Steady state of the quantum Kalman filter for a continuously monitored position

1. Premises and notation

I consider a particle of mass m on a line, with [x, p] = iħ and Hamiltonian p²/(2m). Its state ρ is conditioned on a record of position readings, and I derive the long-time limit of its covariances. I write x̄ = ⟨x⟩, p̄ = ⟨p⟩ and

V_x = ⟨x²⟩ − x̄²,   V_p = ⟨p²⟩ − p̄²,   C = ⟨xp + px⟩/2 − x̄p̄.

I list matrices row by row, so the covariance matrix is Σ = [V_x, C; C, V_p], with determinant D = V_xV_p − C². The identity is 𝟙, a superscript ᵀ means transposition, e = (1, 0)ᵀ and R = eeᵀ. My premises are these.

(a) The probe is a light beam of photon flux Φ, which I divide into segments of duration δt. Each segment arrives in an independent coherent state of real amplitude α₀ = √(Φδt), interacts once and instantaneously with the particle, and leaves with a phase shift θx, where θ > 0. I work to first order in θx, so the outgoing amplitude is α = α₀(1 + iθx).

(b) A beam splitter sends a fraction η of the outgoing light, with 0 < η ≤ 1, to an ideal homodyne detector that reads the phase quadrature. The rest is lost unread.

(c) A static force cancels the mean radiation force, and nothing else acts on the particle.

(d) The initial Wigner function is Gaussian.

(e) Continuous monitoring means the limit δt → 0 at fixed Φ, θ and η.

2. The effect of one reading

For a segment with annihilation operator a, the phase quadrature is Y = (a − a†)/(i√2). A coherent state of amplitude α = α′ + iα″ has the wave function

⟨Y|α⟩ = π^(−1/4) exp[−(Y − √2 α″)²/2 − i√2 α′Y + iα′α″].

I first take η = 1. By premise (a), α′ = α₀ and α″ = α₀θx, and finding the value Y multiplies the particle's wave function by ⟨Y|α⟩. The phase −√2 α₀Y does not depend on x and drops out of ρ. The phase α₀²θx is a momentum kick ħΦθδt, which premise (c) cancels. I express the reading as a length, r = Y/(√2 α₀θ), and include the square root of the Jacobian to keep the normalisation. What remains is the measurement operator

M(r) = (4kδt/π)^(1/4) exp[−2kδt(x − r)²],   k = Φθ²/2.   (1)

This defines the measurement strength k, of dimension 1/(length² × time). A Gaussian integral gives ∫M(r)² dr = 1. The reading has probability density Tr[MρM], and the state after it is MρM divided by that density.

In the position representation I put X = (x₁ + x₂)/2 and s = x₁ − x₂. Since (x₁ − r)² + (x₂ − r)² = 2(X − r)² + s²/2, the operation MρM multiplies ρ(x₁, x₂) by

(4kδt/π)^(1/2) exp[−4kδt(X − r)²] exp(−kδt s²).   (2)

For η < 1 the beam splitter turns the coherent state into a product of coherent states of amplitudes √η α and √(1 − η) α. The factor (2) therefore occurs twice, once with strength ηk and once with strength (1 − η)k. Tracing out the lost light amounts to integrating over its reading, which leaves exp[−(1 − η)kδt s²]. The two factors in s combine, and up to normalisation

ρ(x₁, x₂) → L(r − X) exp(−kδt s²) ρ(x₁, x₂).   (3)

Here L is a normalised Gaussian of mean zero and variance

σ² = 1/(8ηkδt).   (4)

The noise of the reading is thus set by the detected strength ηk, and the decay of coherence by the full strength k.

3. Gaussian states stay Gaussian

I define the Wigner function by

f(X, p) = (2πħ)⁻¹ ∫ρ(X + s/2, X − s/2) exp(−ips/ħ) ds.

One time step acts on f through three operations.

First, L(r − X) does not depend on s, so it passes through the integral and multiplies f. A product of Gaussians is Gaussian, and adding the quadratic forms in the exponents gives Σ⁻¹ → Σ⁻¹ + R/σ². Inverting with the Sherman–Morrison formula and completing the square, I get

Σ → Σ − ΣRΣ/(V_x + σ²),
(x̄, p̄)ᵀ → (x̄, p̄)ᵀ + (V_x, C)ᵀ (r − x̄)/(V_x + σ²).   (5)

The density of r is the position distribution convolved with L, a Gaussian of mean x̄ and variance V_x + σ².

Second, by the convolution theorem, the factor exp(−kδt s²) convolves f in momentum with

(2πħ)⁻¹ ∫exp(−kδt s² − ips/ħ) ds = (4πħ²kδt)^(−1/2) exp[−p²/(4ħ²kδt)].

This kernel has mean zero and variance 2ħ²kδt. It keeps f Gaussian, adds 2ħ²kδt to V_p and leaves the other four moments unchanged.

Third, for the Hamiltonian p²/(2m) the Wigner function obeys ∂f/∂t = −(p/m)∂f/∂X. Free flight is therefore the shear f(X, p) → f(X − pδt/m, p), which keeps f Gaussian and multiplies the vector of means by T = [1, δt/m; 0, 1].

By premise (d) and induction, the state is Gaussian after every step, and its five moments specify it completely. The covariance after one full step is

Σ → T {Σ − ΣRΣ/(V_x + σ²) + [0, 0; 0, 2ħ²kδt]} Tᵀ.   (6)

The reading r does not appear in (6), so the covariances are the same for every record.

4. The continuous limit

By (4), 1/(V_x + σ²) = 8ηkδt + O(δt²). I expand (6) to first order, divide by δt and apply premise (e). This gives the deterministic Riccati equations

dV_x/dt = 2C/m − 8ηkV_x²,   (7)
dC/dt = V_p/m − 8ηkV_xC,   (8)
dV_p/dt = 2ħ²k − 8ηkC².   (9)

For the means I define δW = (r − x̄)√[δt/(V_x + σ²)]. Whatever the earlier readings were, δW is Gaussian with mean zero and variance δt, so in the limit it is the increment dW of a Wiener process. With the record increment dy = r δt, equation (5) and the shear become the Itô equations

dx̄ = (p̄/m)dt + √(8ηk) V_x dW,
dp̄ = √(8ηk) C dW,
dW = √(8ηk) (dy − x̄ dt).   (10)

Equations (7)–(10) are the quantum Kalman filter. The record moves the means, with gains fixed by the covariances.

5. The steady state

I set the left sides of (7)–(9) to zero and mark the solution with a subscript ∞. Equation (9) gives C² = ħ²/(4η). Equation (7) gives C = 4ηkmV_x², which selects the positive root:

C∞ = ħ/(2√η).   (11)

Putting this back into (7) gives V_x² = ħ/(8mkη^(3/2)). A variance is positive, so

V_x∞ = √[ħ/(8mkη^(3/2))].   (12)

Equation (8) then gives

V_p∞ = 8ηkm V_x∞C∞ = √(2mkħ³/√η).   (13)

The steady state with positive variances is therefore unique. I introduce the rate

Γ = 8ηkV_x∞ = √(8ħk√η/m),   (14)

in terms of which V_x∞ = 2C∞/(mΓ) and V_p∞ = mΓC∞. Their product is 2C∞², so the correlation coefficient of position and momentum is 1/√2, and

D∞ = V_x∞V_p∞ − C∞² = ħ²/(4η).   (15)

Since 8ηkC∞ = mΓ²/2, the steady filter (10) reads

dx̄ = (p̄/m)dt + Γ(dy − x̄ dt),   dp̄ = (mΓ²/2)(dy − x̄ dt).

6. Purity

By Parseval's theorem the purity is μ = Tr ρ² = 2πħ∬f² dX dp. With z the displacement from the means, f = (2π√D)⁻¹ exp(−zᵀΣ⁻¹z/2). The integral of exp(−zᵀΣ⁻¹z) over the plane is π√D, so ∬f² dX dp = 1/(4π√D). Together with (15) this gives

μ = ħ/(2√D),   μ∞ = √η.   (16)

The steady purity is independent of m and k. By (12) and (13), raising k narrows the position distribution and widens the momentum distribution at fixed D∞. For η = 1 the steady state is pure.

To follow the purity in time I insert (7)–(9) into dD/dt = V_p dV_x/dt + V_x dV_p/dt − 2C dC/dt. The terms in 1/m cancel, leaving

dD/dt = −8ηkV_x [D − ħ²/(4η)].   (17)

The bracket cannot change sign, so D stays between its initial value and D∞. Hence Σ remains positive definite, and the purity changes monotonically.

7. Every Gaussian initial state reaches the steady state

I measure time by τ = Γt, position in units of √V_x∞ and momentum in units of mΓ√V_x∞. The scaled covariance matrix S has the entries

S₁₁ = V_x/V_x∞,   S₁₂ = C/(mΓV_x∞),   S₂₂ = V_p/(m²Γ²V_x∞).

Equations (7)–(9) then take the parameter-free form

dS/dτ = AS + SAᵀ + Q − SRS,   A = [0, 1; 0, 0],   Q = [0, 0; 0, 1/4].   (18)

The steady state is S₊ = [1, 1/2; 1/2, 1/2]. The negative root for V_x, which I discarded in (12), gives a second stationary solution S₋ = [−1, 1/2; 1/2, −1/2]. This matrix is negative definite, so Z = S − S₋ is positive definite and can be inverted. Subtracting the stationary equation for S₋ from (18), I find

dZ/dτ = BZ + ZBᵀ − ZRZ,   B = A − S₋R = [1, 1; −1/2, 0].

For N = Z⁻¹ I use dN/dτ = −N(dZ/dτ)N and obtain a linear equation,

dN/dτ = −NB − BᵀN + R.

Its stationary solution is N∞ = (S₊ − S₋)⁻¹ = [1/2, 0; 0, 1]. With E(τ) = exp(−Bτ), the general solution is

N(τ) = N∞ + Eᵀ[N(0) − N∞]E,   S(τ) = S₋ + N(τ)⁻¹.   (19)

The inverse exists for all τ ≥ 0, because EᵀN(0)E is positive definite and N∞ − EᵀN∞E, the integral of EᵀRE from 0 to τ, is positive semidefinite. Since (2B − 𝟙)² = −𝟙, the exponential series sums to

E(τ) = exp(−τ/2) [𝟙 cos(τ/2) − (2B − 𝟙) sin(τ/2)].   (20)

The matrix E enters (19) twice, so N − N∞ decays with the envelope exp(−Γt), and S tends to S₊. Under premises (a)–(e), every initial state therefore acquires the covariances (11)–(13) and the purity √η, at the rate Γ.

8. A caesium atom in an optical cavity

I model the atom as a point particle that shifts the resonance of a lossless one-sided cavity to ω − Gx. The cavity has energy decay rate κ and is driven at ω. In the frame rotating at ω, the input–output relations for the field amplitude b are

db/dt = (iGx − κ/2)b + √κ b_in,   b_out = √κ b − b_in,   |b_in|² = Φ.

The instantaneous response of premise (a) means setting db/dt = 0, which gives

b_out/b_in = (κ/2 + iGx)/(κ/2 − iGx) = exp[2i arctan(2Gx/κ)].

To first order in x the phase is θx with θ = 4G/κ. At x = 0 the cavity holds n̄ = |b|² = 4Φ/κ photons, so (1) gives

k = 2G²n̄/κ.   (21)

I take the atomic mass as given, m = 132.905 amu. I assume the model parameters κ/(2π) = 40 MHz, G/(2π) = 10 kHz/nm, n̄ = 20 and η = 0.5, and the results below belong to this model. The flux is Φ = 1.26 × 10⁹ s⁻¹, the phase slope is θ = 0.00100 nm⁻¹, and the strength is k = 628 nm⁻² s⁻¹. Equations (11)–(16) give

position width √V_x∞ = 22.8 nm,
velocity width √V_p∞/m = 21.0 mm/s,
covariance C∞ = 0.707 ħ,
purity μ∞ = 0.707,
relaxation time 1/Γ = 767 ns.

For the approach I assume an initial state with x̄ = p̄ = C = 0, position width 50 nm and velocity width 20 mm/s. Its purity is 0.239. From (19) and (20) I obtain:

t (ns) | √V_x (nm) | √V_p/m (mm/s) | C/ħ | μ
1000 | 22.3 | 24.8 | 0.607 | 0.509
2000 | 23.5 | 23.5 | 0.846 | 0.632
4000 | 22.9 | 21.0 | 0.714 | 0.701

At the last of these times the position width is within 2 percent of its steady value.

Discarding the record is the same as losing all the light, so I find the position variance of the record-averaged state by integrating (7)–(9) with η = 0. For C(0) = 0 the result is

V_x(t) = V_x(0) + V_p(0)t²/m² + 2ħ²kt³/(3m²).

At t = 4000 ns this is a width of 123 nm. The two expansion parameters behind premise (a) are θ times this width, equal to 0.12, and Γ/κ = 0.0052. Without the record I can place the model atom at that time to 123 nm; with it I can place the atom to 22.9 nm, in a state of purity 0.701.

Integrating (7)–(9) with the record (η = 0.5) and without it (η = 0) gives the two position widths that I plot against time, both for k = 628 nm⁻² s⁻¹ and the same initial state of width 50 nm. The conditioned width falls, dips slightly below its steady value of 22.8 nm and rises slightly above it before settling, as the damped oscillation in (20) allows. The width of the record-averaged state grows without bound.

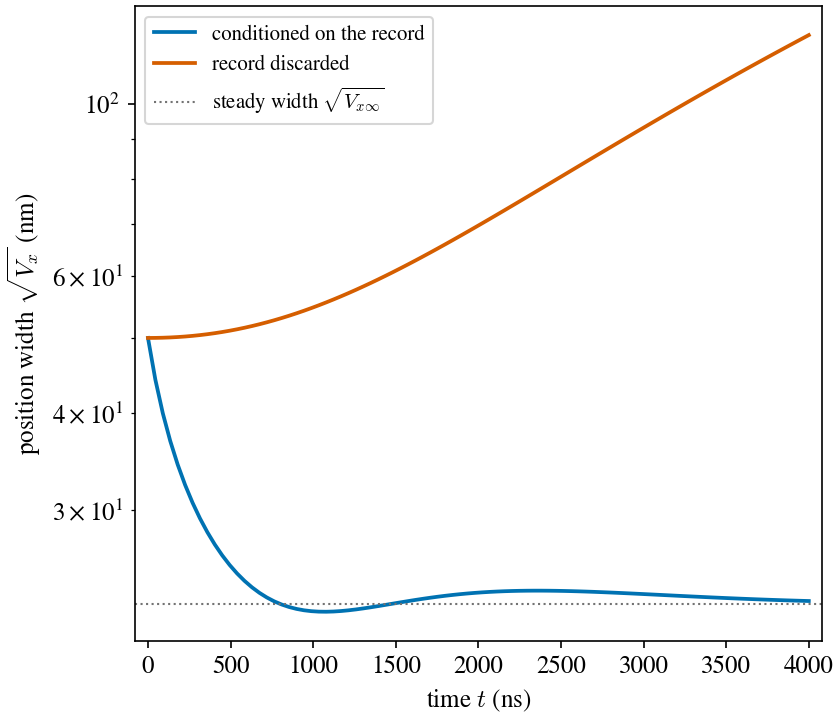

